# Area scaling of cycling breakdown: the assumption of a small site probability

## 1. Model and conventions

A ferroelectric film of thickness $t$ and area $A$ lies between two electrodes. Divide it into cubic sites of edge $\ell$. A column is a stack of $k=t/\ell$ sites that joins the electrodes. Its area is $a_0=\ell^2$, and the capacitor holds $M=A/a_0\gg1$ columns. $N$ counts field cycles of fixed amplitude and waveform at fixed temperature and is treated as continuous.

Premises:

1. Every site is intact at $N=0$, and a defective site stays defective.
2. Sites convert independently. An intact site becomes defective between $N$ and $N+dN$ with probability $d\lambda$, where $\lambda=(N/N_0)^a$ is the damage dose. The constants $N_0>0$ and $a>0$ are the same for every site and do not depend on $A$.
3. The capacitor breaks down when all $k$ sites of at least one column are defective. Defects in different columns do not combine into a path.
4. The dose, and with it the probability that a site is defective, is small: $\lambda\ll1$.

Premise 4 is the assumption to be dropped. Premises 1–3 define the model.

Notation:

- $p(N)$ is the probability that a given site is defective.
- $F(N)$ is the probability that the capacitor has broken down by cycle $N$.
- $H=-\ln(1-F)$ is the cumulative hazard.
- $N_{63}$ is the cycle count at which $H=1$, that is $F=1-1/e$.
- $\beta=d\ln H/d\ln N$ is the local Weibull slope.
- A superscript $(0)$ marks a result obtained with premise 4.

## 2. Where the assumption enters

A site can convert in the next interval if it is still intact, which has probability $1-p$. Premises 1 and 2 give

$$\frac{dp}{d\lambda}=1-p,\qquad p(0)=0. \tag{1}$$

By independence a column is shorted with probability $p^k$. Columns share no sites, and the capacitor survives if all $M$ of them survive:

$$1-F=(1-p^k)^M,\qquad H=-M\ln(1-p^k). \tag{2}$$

Premise 4 has not been used so far. It now enters twice.

**Site step.** Replace $1-p$ by 1 in (1), so that the stock of intact sites is not depleted. Then $p=\lambda=(N/N_0)^a$. The dropped term has relative order $\lambda$.

**Column step.** Replace $-\ln(1-p^k)$ by $p^k$ in (2). The dropped term has relative order $p^k$.

Together the two steps give $H^{(0)}=M\lambda^k$, a Weibull distribution of constant slope $\beta^{(0)}=ak$:

$$F^{(0)}(N)=1-\exp\left[-\frac{A}{a_0}\left(\frac{N}{N_0}\right)^{ak}\right]. \tag{3}$$

Setting $H^{(0)}=1$ gives the area law

$$N_{63}^{(0)}=N_0\left(\frac{a_0}{A}\right)^{1/(ak)}. \tag{4}$$

The dose at this cycle count is the expansion parameter:

$$\varepsilon=\left(\frac{N_{63}^{(0)}}{N_0}\right)^a=M^{-1/k}. \tag{5}$$

At breakdown the site step therefore errs at order $\varepsilon$ and the column step at order $\varepsilon^k=1/M$. Both are fixed by the geometry of the lattice, independently of $N_0$ and $a$. Because of the $k$-th root in (5), a small $1/M$ does not imply a small $\varepsilon$: at fixed $M$, $\varepsilon$ tends to 1 as $k$ grows.

## 3. Solution without the assumption

Integrating (1) gives

$$p=1-e^{-\lambda},\qquad \lambda=-\ln(1-p). \tag{6}$$

Insert this in (2):

$$H=-M\ln\left[1-\left(1-e^{-\lambda}\right)^k\right]. \tag{7}$$

The condition $H=1$ fixes the site probability, $p_{63}=(1-e^{-1/M})^{1/k}$. Equation (6) converts it to a dose, and $N=N_0\lambda^{1/a}$ converts the dose to a cycle count:

$$N_{63}=N_0\left\{-\ln\left[1-\left(1-e^{-1/M}\right)^{1/k}\right]\right\}^{1/a}. \tag{8}$$

Equations (7) and (8) rest on premises 1–3 alone. The two steps can now be undone separately.

### The column step

With the column step, $H=Mp^k$ and $p_{63}=\varepsilon$. Without it,

$$\ln p_{63}=\ln\varepsilon+\frac1k\ln\left[M\left(1-e^{-1/M}\right)\right]=\ln\varepsilon-\frac{1}{2kM}+O(M^{-2}).$$

To turn a shift of $\ln p$ into a shift of $\ln N$, differentiate (6):

$$\frac{d\ln p}{d\ln N}=\frac{a\lambda}{e^\lambda-1}=a\,g(p),\qquad g(p)=-\frac{(1-p)\ln(1-p)}{p}. \tag{9}$$

Undoing the column step thus changes $\ln N_{63}$, to first order in $1/M$, by

$$\delta_c=-\frac{1}{2akM\,g(\varepsilon)}. \tag{10}$$

For $k\ge2$ this is of higher order in $\varepsilon$ than the error of the site step, since $1/M=\varepsilon^k$. From here on the column step is kept, and (10) measures its error.

### The site step: first correction

Put $p_{63}=\varepsilon$ in (6). Then $N_{63}=N_0[-\ln(1-\varepsilon)]^{1/a}$, and the ratio to (4) is

$$R=\frac{N_{63}}{N_{63}^{(0)}}=L(\varepsilon)^{1/a},\qquad L(\varepsilon)=\frac{-\ln(1-\varepsilon)}{\varepsilon}=\sum_{n=0}^{\infty}\frac{\varepsilon^n}{n+1}. \tag{11}$$

The series converges for $\varepsilon<1$. Its logarithm is $\ln L=\varepsilon/2+5\varepsilon^2/24+O(\varepsilon^3)$. Divide by $a$ and exponentiate:

$$R=1+\frac{\varepsilon}{2a}+\frac{5a+3}{24a^2}\,\varepsilon^2+O(\varepsilon^3). \tag{12}$$

For $\varepsilon\ll1$ and $\varepsilon\ll2a$, the area law with its first correction is

$$\boxed{N_{63}\simeq N_0\left(\frac{a_0}{A}\right)^{1/(ak)}\left[1+\frac{1}{2a}\left(\frac{a_0}{A}\right)^{1/k}\right]} \tag{13}$$

The correction is positive. A defective site cannot convert again, so $p<\lambda$, and more cycles are needed to reach $p=\varepsilon$.

**Bounds.** In the series (11) every term is positive, and every coefficient after the first is at most $1/2$. Truncation gives a lower bound and a geometric series gives an upper bound, for $0<\varepsilon<1$:

$$\left(1+\frac{\varepsilon}{2}\right)^{1/a}<R<\left(1+\frac{\varepsilon}{2(1-\varepsilon)}\right)^{1/a}. \tag{14}$$

**Check at $k=1$.** Equation (7) reduces to $H=M\lambda$, so $N_{63}$ is not shifted. The two corrections reproduce this. With $\varepsilon=1/M$ and $g\to1$, (13) gives $+1/(2aM)$ and (10) gives $-1/(2aM)$.

**Origin of the factor $1/2$.** For a site law $p=\lambda-b\lambda^2+\dots$, the condition $p=\varepsilon$ gives $\lambda=\varepsilon(1+b\varepsilon+\dots)$ and a relative shift $b\varepsilon/a$ of $N_{63}$. The one-way conversion of premises 1 and 2 fixes $b=1/2$ through (6).

## 4. Failure probability and Weibull slope

At a fixed cycle count, $H=M(1-e^{-\lambda})^k$. Use $1-e^{-\lambda}=2e^{-\lambda/2}\sinh(\lambda/2)$:

$$\ln\frac{H}{H^{(0)}}=k\ln\frac{1-e^{-\lambda}}{\lambda}=-\frac{k\lambda}{2}+\frac{k\lambda^2}{24}+O(k\lambda^4). \tag{15}$$

At $\lambda=\varepsilon$ the first correction to $\ln H$ is $-k\varepsilon/2$. Its magnitude is $ak$ times the first correction to $\ln N_{63}$. A small relative error in the hazard therefore requires $k\varepsilon\ll2$, while a small relative error in the cycle count requires $\varepsilon\ll2a$.

The slope follows from $H=Mp^k$ and (9):

$$\beta=ak\,\frac{\lambda}{e^\lambda-1},\qquad \beta_{63}=ak\,g(\varepsilon)=ak\left(1-\frac{\varepsilon}{2}-\frac{\varepsilon^2}{6}-\dots\right). \tag{16}$$

Here $\beta_{63}$ is the slope at $N_{63}$. Since $(e^\lambda-1)/\lambda=1+\lambda/2+\lambda^2/6+\dots$ increases with $\lambda$, the slope decreases with $N$. The plot of $\ln H$ against $\ln N$ is concave and approaches the slope $ak$ at small $N$.

## 5. Area scaling

In (7), $H$ is proportional to $M$. Changing the area from $A$ to $A'$ therefore moves the curve $\ln H$ vertically by $\ln(A'/A)$, with or without premise 4. Holding $H=1$ requires $d\ln A+\beta_{63}\,d\ln N_{63}=0$, so

$$\frac{d\ln N_{63}}{d\ln A}=-\frac{1}{\beta_{63}(A)}. \tag{17}$$

The area exponent is still the reciprocal of the Weibull slope, but it now depends on the area. A larger area has a smaller $\varepsilon$ and hence a larger $\beta_{63}$. The right side of (17) increases with $A$, so $\ln N_{63}$ is a convex function of $\ln A$.

Suppose $N_{63}$ is known at the area $A$ and is extrapolated by a power law to $A'$. Define $s=k^{-1}\ln(A/A')$, so that the expansion parameter at $A'$ is $\varepsilon'=\varepsilon e^s$. Let $D$ be the logarithm of the model's $N_{63}(A')$ divided by the extrapolated value. The expansions below hold for $\varepsilon,\varepsilon'\ll1$.

**With the exponent $1/(ak)$.** The extrapolation multiplies $N_{63}$ by $e^{s/a}$. By (11),

$$D_0=\frac1a\ln\frac{L(\varepsilon')}{L(\varepsilon)}\simeq\frac{\varepsilon}{2a}\left(e^s-1\right). \tag{18}$$

$L$ is increasing, so this extrapolation falls short for smaller capacitors and overshoots for larger ones.

**With the exponent $1/\beta_{63}$ of the test area.** The factor is $e^{s/(ag)}$, with $1/g(\varepsilon)=1+\varepsilon/2+\dots$, and

$$D_1=D_0-\frac{s}{a}\left(\frac{1}{g(\varepsilon)}-1\right)\simeq\frac{\varepsilon}{2a}\left(e^s-1-s\right). \tag{19}$$

This extrapolation is the tangent to a convex curve. Hence $D_1>0$ for every $A'\ne A$: it underestimates $N_{63}$ in both directions.

**Other quantiles.** Equation (7) contains $H$ and $M$ through the ratio $H/M$. The cycle count at hazard $H$ is therefore the $N_{63}$ of the area $A/H$, and (11)–(14) apply with $\varepsilon$ replaced by $(H/M)^{1/k}$.

## 6. Size of the correction

Take a model of a $\mathrm{Hf_{0.5}Zr_{0.5}O_2}$ test capacitor of thickness 10 nm with square electrodes of side 100 µm. Assume a site edge $\ell$ of 1 nm, an exponent $a$ of 0.5 and a scale $N_0$ of 1 × 10¹⁰ cycles. The numbers below belong to this model with these assumed parameters. $N_0$ cancels from every relative correction.

The lattice has $k=$ 10 sites per column and $M=$ 1.0 × 10¹⁰ columns. At breakdown a given column is shorted with probability about 1.0 × 10⁻¹⁰, while a given site is defective with probability $\varepsilon=$ 0.100.

| Quantity | With premise 4 | First correction | Unexpanded |
|---|---|---|---|
| $N_{63}$, from (4), (13), (11) | 1.00 × 10⁸ | 1.10 × 10⁸ | 1.11 × 10⁸ |
| Slope at $N_{63}$, from (16) | 5 | 4.75 | 4.74 |
| $H$ at $N_{63}^{(0)}$, from (15) | 1 | 0.607 | 0.609 |
| $F$ at $N_{63}^{(0)}$ | 0.632 | 0.455 | 0.456 |

The first correction raises $N_{63}$ by 10 %. The second-order term of (12) adds 0.92 %, less than a tenth of the first. The unexpanded shift is 11.0 %, between the bounds (14) of 10.25 % and 11.42 %. The column step contributes $\delta_c=$ −1.1 × 10⁻¹¹, less than $10^{-9}$ of the first correction in magnitude.

At the fixed cycle count $N_{63}^{(0)}$ the hazard is lower than (3) predicts by 39.1 %. In the early tail, at $F=$ 1 × 10⁻⁶, the expansion parameter falls to 0.0251 and the cycle count is raised by 2.57 %.

### Dependence on area

Keep the film and vary the electrode side.

| Side (µm) | $\varepsilon$ | $\varepsilon/(2a)$ (%) | $R-1$ (%) | $\beta_{63}$ |
|---|---|---|---|---|
| 0.1 | 0.398 | 39.8 | 62.6 | 3.84 |
| 1 | 0.251 | 25.1 | 32.6 | 4.31 |
| 100 | 0.100 | 10 | 11.0 | 4.74 |
| 1000 | 0.0631 | 6.31 | 6.70 | 4.84 |

The correction grows as the capacitor shrinks, and the first-order term lies below the unexpanded shift in each row. For the smallest capacitor the column step gives $\delta_c=$ −1.3 × 10⁻⁵.

Compared with the power law (4), a straight line on logarithmic axes, the unexpanded $N_{63}$ from (11) lies higher at every electrode side and bends upward toward small capacitors. The plot holds $k=$ 10, $\ell=$ 1 nm, $a=$ 0.5 and $N_0=$ 1 × 10¹⁰ fixed. The first correction (13) closes most of the gap at large areas, but at a side of 0.1 µm it gives a shift of only 39.8 % against the unexpanded 62.6 %.

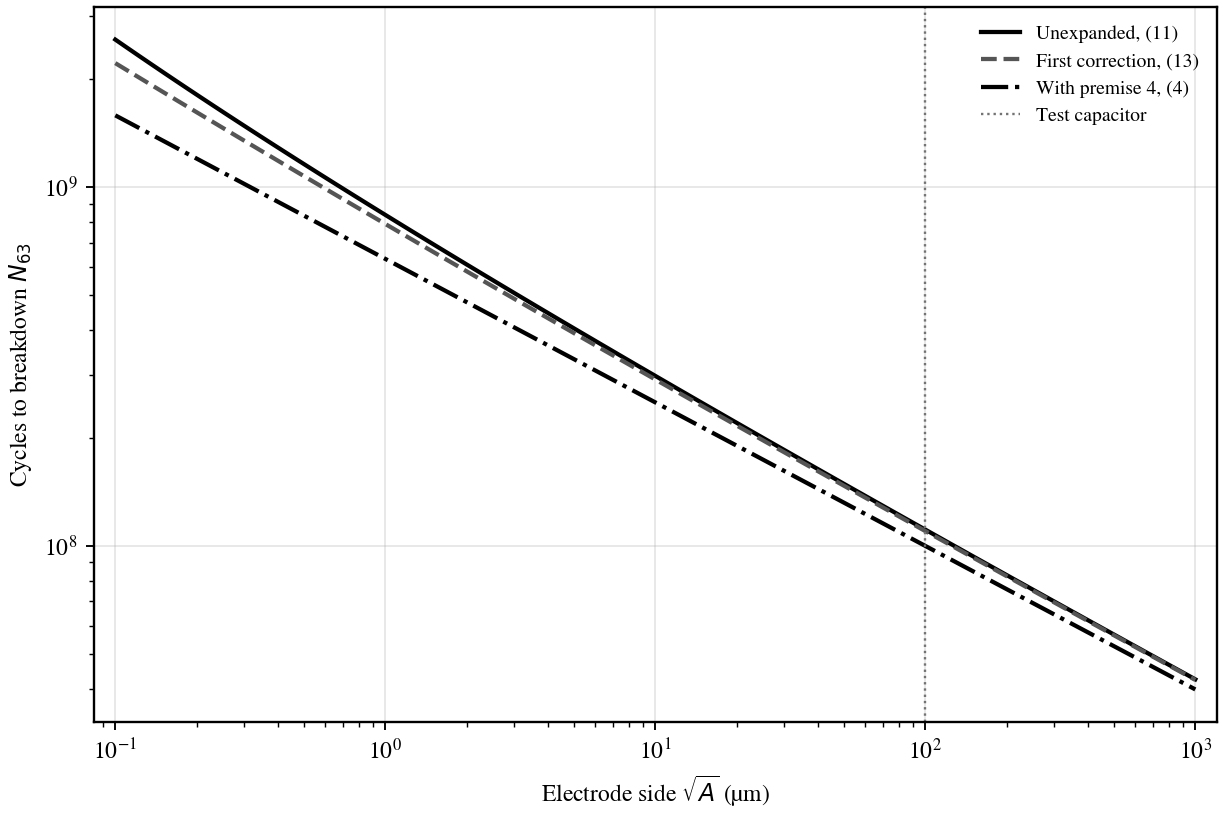

Now extrapolate from the test capacitor to a side of 1 µm, for which $s=$ 0.921. Equation (18) gives $D_0=$ 0.178 (first order: 0.151), and (19) gives $D_1=$ 0.0773 (first order: 0.0591). The model's $N_{63}$ exceeds the extrapolated value by 19.5 % with the exponent $1/(ak)$ and by 8.04 % with the exponent $1/\beta_{63}$.

### Dependence on the assumed site size

Keep the thickness, the test area and $a$, and assume two further values of $\ell$.

| $\ell$ (nm) | $k$ | $\varepsilon$ | $\varepsilon/(2a)$ (%) | $R-1$ (%) |
|---|---|---|---|---|
| 2 | 5 | 0.0132 | 1.32 | 1.34 |
| 1 | 10 | 0.100 | 10 | 11.0 |
| 0.5 | 20 | 0.295 | 29.5 | 40.4 |

A finer division raises both $M$ and $k$. In $\varepsilon=\exp(-k^{-1}\ln M)$ the growth of $k$ outweighs that of $\ln M$, and the correction changes by more than a factor of ten across the table.

### Condition for the uncorrected law

By (13), the first correction stays below a tolerance $\eta$ when $\varepsilon<2a\eta$, that is when

$$A>a_0\,(2a\eta)^{-k}. \tag{20}$$

For $\ell=$ 1 nm and a tolerance of 1 %, this requires an area above 100 m², which is 1.0 × 10¹⁰ times the area of the test capacitor.